\paragraph{Gradient theorem.}
Let a closed-shell SCF solution in a real basis $\chi_\mu(x)$ obey $FC=SC\varepsilon$, $C^{T}SC=1$, and depend differentiably on $x$. With $P=2\sum_i^{\rm occ}c_ic_i^{T}$ and $W=2\sum_i^{\rm occ}\varepsilon_ic_ic_i^{T}$,
\begin{equation}
\frac{dE}{dx}=\mathrm{Tr}(Ph')+\frac12\sum_{\mu\nu\lambda\sigma}P_{\mu\nu}P_{\lambda\sigma}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\sigma|\lambda\nu)\right]'-\mathrm{Tr}(WS')+V_{nn}' .
\end{equation}
Primes differentiate integrals, including their basis functions; no derivative of $C$ remains. If the Coulomb operator is independent of $x$, the part due to $\chi'_\mu$ is the Pulay term
\begin{equation}
\Pi=4\sum_i^{\rm occ}\langle\phi_i^{\chi}|\hat f-\varepsilon_i|\phi_i\rangle,\qquad \phi_i^{\chi}=\sum_\mu c_{\mu i}\chi_\mu' .
\end{equation}

\paragraph{Problem.}
A model of LiH has one bonding pair, $\phi=c_L\chi_L+c_H\chi_H$ with $c_L,c_H>0$. H lies at $z=0$ and Li at $z=R$; the proton and the frozen Li$^+$ core each carry charge $+e$. At zero field $\chi_L,\chi_H$ are orthonormal, $z_{LL}=R$ and $z_{HH}=z_{LH}=0$. A field $\mathcal E$ along $+z$ changes one function:
\begin{equation}
\chi_H(\mathcal E)=\chi_H+\kappa\mathcal E\eta,\qquad \langle\chi_H|\eta\rangle=0,\quad \langle\chi_L|\eta\rangle=s .
\end{equation}
The following zero-field values are made for the exercise and rounded as data are. The settings $R=1.60$ Å and $s=0.20$ are error-free; the other errors are independent standard errors.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Error\\
Expectation-value dipole, $\ell_0=\mu_0/e$ & 1.120 Å & 0.002 Å\\
Energy-derivative dipole, $\ell_E=-(dE/d\mathcal E)/e$ & 1.180 Å & 0.002 Å\\
$b=\langle\eta|\hat f|\phi\rangle$ & $-1.60$ eV & 0.02 eV\\
Orbital energy $\varepsilon$ & $-8.20$ eV & 0.02 eV
\end{tabular}
\end{center}
Find the H weight $w=c_H^2$ and the basis response $\kappa$.

\paragraph{Answer.}
\begin{equation}
w=\frac12\left(1+\frac{\ell_0}{R}\right),\qquad
\kappa=\frac{e(\ell_0-\ell_E)}{4c_Hr},\qquad r=b-\varepsilon sc_L ,
\end{equation}
with $c_H=\sqrt w$, $c_L=\sqrt{1-w}$ and $r\ne0$. Hence $w=0.8500\pm0.0006$ and $\kappa=0.0169\pm0.0009$ Å/V.

\paragraph{Proof of the theorem.}
Varying the coefficients at fixed integrals gives
\begin{equation}
\mathrm{Tr}(F\,dP/dx)=4\sum_i^{\rm occ}\varepsilon_i\left(\frac{dc_i}{dx}\right)^{T}Sc_i .
\end{equation}
Differentiating $c_i^{T}Sc_i=1$ gives $2(dc_i/dx)^{T}Sc_i=-c_i^{T}S'c_i$. The coefficient contribution is therefore $-\mathrm{Tr}(WS')$, which proves (1).

Basis derivatives in $h'$ and the two-electron integrals sum to $2\sum P_{\mu\nu}\langle\chi'_\mu|\hat f|\chi_\nu\rangle$. Those in $S'$ contribute $-2\sum W_{\mu\nu}\langle\chi'_\mu|\chi_\nu\rangle$. Inserting $P$ and $W$ proves (2). If every $\chi'_\mu$ lies in the basis span, $FC=SC\varepsilon$ makes each term of $\Pi$ vanish, and the Hellmann--Feynman result follows.

\paragraph{Proof of the inversion.}
The field adds $+e\mathcal Ez$ per electron and $-e\mathcal ER$ for the positive charges. Thus $\mu_0=eR-2eRc_L^2=eR(2w-1)$, which gives $w$. Here $\phi^{\chi}=c_H\kappa\eta$ and $\langle\eta|\phi\rangle=sc_L$, so
\begin{equation}
-e\ell_E=-e\ell_0+4\kappa c_H(b-\varepsilon sc_L),
\end{equation}
which gives $\kappa$. Its overlap part is $-\mathrm{Tr}(WS')=-4\varepsilon\kappa s\,c_Lc_H$.

The inferred $\kappa$ rises ever more steeply with the overlap $s$, because $\varepsilon sc_L$ cancels a growing share of $b$ in $r$. The plot shows $\kappa(s)$ at fixed $R=1.60$ Å, $\ell_0=1.120$ Å, $\ell_E=1.180$ Å, $b=-1.60$ eV and $\varepsilon=-8.20$ eV; the horizontal line is the value obtained when the overlap part is left out. At $s=0.20$ that omission would give 0.0102 Å/V instead of 0.0169 Å/V.

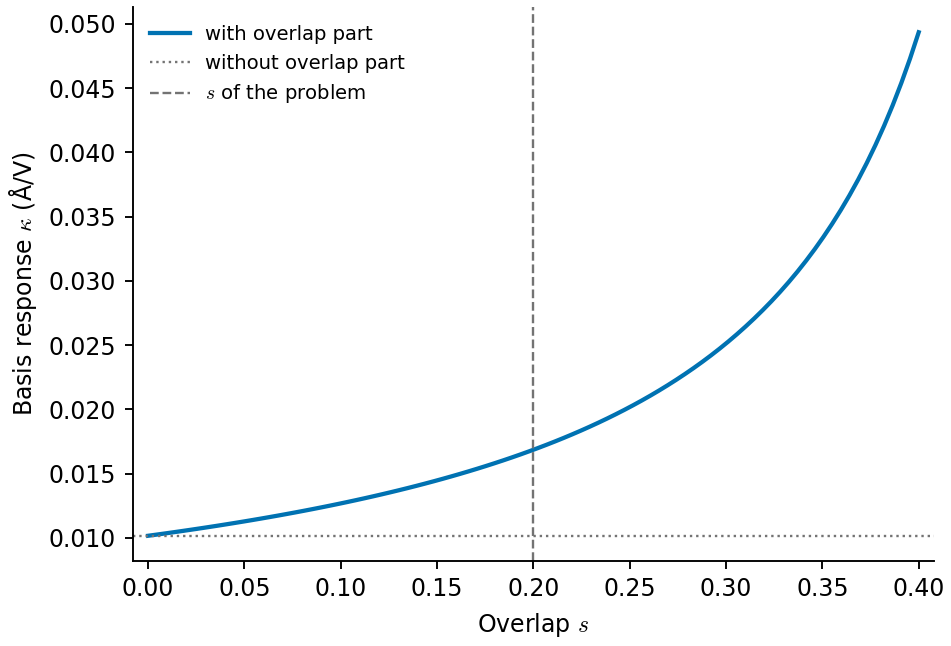

\paragraph{Error propagation.}
To first order, $\delta w=\delta\ell_0/(2R)$. Since $\ell_0$ enters $\kappa$ both directly and through $w$,
\begin{align}
\frac{\partial\kappa}{\partial\ell_0}&=\frac{e}{4c_Hr}-\frac{\kappa}{4R}\left(\frac1w+\frac{\varepsilon s}{c_Lr}\right), &
\frac{\partial\kappa}{\partial\ell_E}&=-\frac{e}{4c_Hr},\\
\frac{\partial\kappa}{\partial b}&=-\frac{\kappa}{r}, &
\frac{\partial\kappa}{\partial\varepsilon}&=\frac{\kappa sc_L}{r}.
\end{align}
Independence removes the cross terms:
\begin{equation}
(\delta\kappa)^2=\sum_{q\in\{\ell_0,\ell_E,b,\varepsilon\}}\left(\frac{\partial\kappa}{\partial q}\,\delta q\right)^2 .
\end{equation}
The four contributions, in the order of the sum, are 0.00059, 0.00056, 0.00035 and 0.00003 Å/V; their root sum of squares is the stated error of $\kappa$.